# Range of a first-order formula for the conduction-band oscillator sum

The oscillator strengths of all transitions from one conduction state to the others add up to a fixed budget, $F$. In a uniform material $F$ equals the free-electron mass $m_0$ divided by the mass set by the band's curvature, so it shrinks as the band straightens at higher energy. We tested two approximations to $F$ in a two-band model with a gap $G = 0.8$ eV and a band-edge mass of $0.040\,m_0$. The model contains one conduction and one valence band and omits remote bands and the free-electron kinetic term.

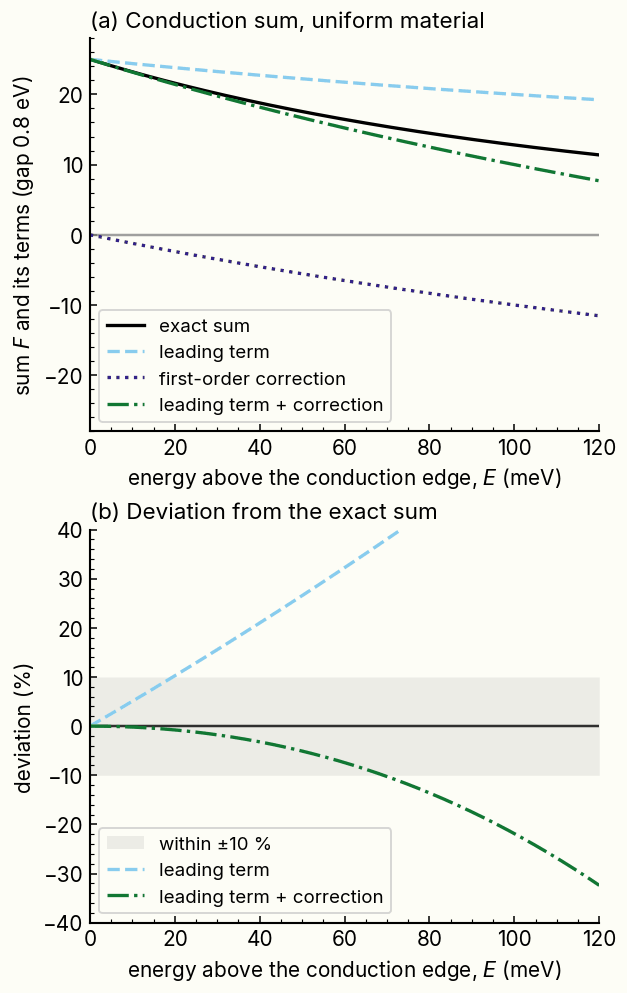

**Figure 1. Exact and approximate conduction sums in a uniform two-band material.** (a) Sum $F$ of oscillator strengths, relative to the free-electron mass, for a plane-wave state at energy $E$ above the conduction edge. The exact sum (black) is compared with the leading term (light blue, dashed) and with the first-order form (green, dash-dotted), which adds the negative correction (dark blue, dotted). (b) Deviation of each approximation from the exact sum; grey marks ±10 %.

## Accuracy near the band edge

All three positive curves in Fig. 1a start at $F_0 = m_0/(0.040\,m_0) = 25$. The exact sum and the first-order form set off with the same slope, while the leading term falls more gently. With $\varepsilon = E/G$, the exact sum is $F_0/(1+2\varepsilon)^3$, whereas the leading term reduces to $F_0/(1+2\varepsilon)$. The leading term therefore captures only one third of the initial fall. The correction, $-4wF_0$, supplies the other two thirds; here $w = \varepsilon/(1+2\varepsilon)$ is the share of the state carried by its valence component. This is why the green and black curves leave the axis together.

The relative deviations in Fig. 1b follow from the same expressions:

$$\delta_{\rm lead} = 4\varepsilon + 4\varepsilon^2, \qquad \delta_{\rm first} = -12\varepsilon^2 - 16\varepsilon^3 .$$

The first starts as a sloping line, the second as a flat parabola. The leading term reaches its 10 % limit where the dashed line leaves the grey band through the top. At that same energy the first-order form is still less than 1 % low.

## Usable range

The first-order form stays within 10 % of the exact sum from the band edge up to about 70 meV, roughly three and a half times as far as the leading term. Because both deviations depend only on $E/G$, this limit can be stated as a fraction of the gap: $70/800 \approx 0.09$. In the same model with a gap of 0.4 eV, the range would end near 35 meV.

The required accuracy matters as much as the gap. Tightening the tolerance from 10 % to 1 % shortens the range of the leading term about tenfold, since its error grows almost linearly. The range of the first-order form shrinks only about threefold, to 23 meV, because its error is nearly quadratic.

Above the 10 % limit the first-order form fails quickly. At the right-hand edge of Fig. 1a, the size of the dotted correction can be compared with the height of the black curve: the correction has become as large as the sum it is meant to refine. Written out, the first-order form is $F_0(1-4\varepsilon)/(1+2\varepsilon)$, which reaches zero at $E = G/4 = 200$ meV, although the exact sum remains positive. At such energies the full expression should be used. These limits hold for plane waves in a uniform material; a quantum well, with its band-edge steps and confined states, needs its own test.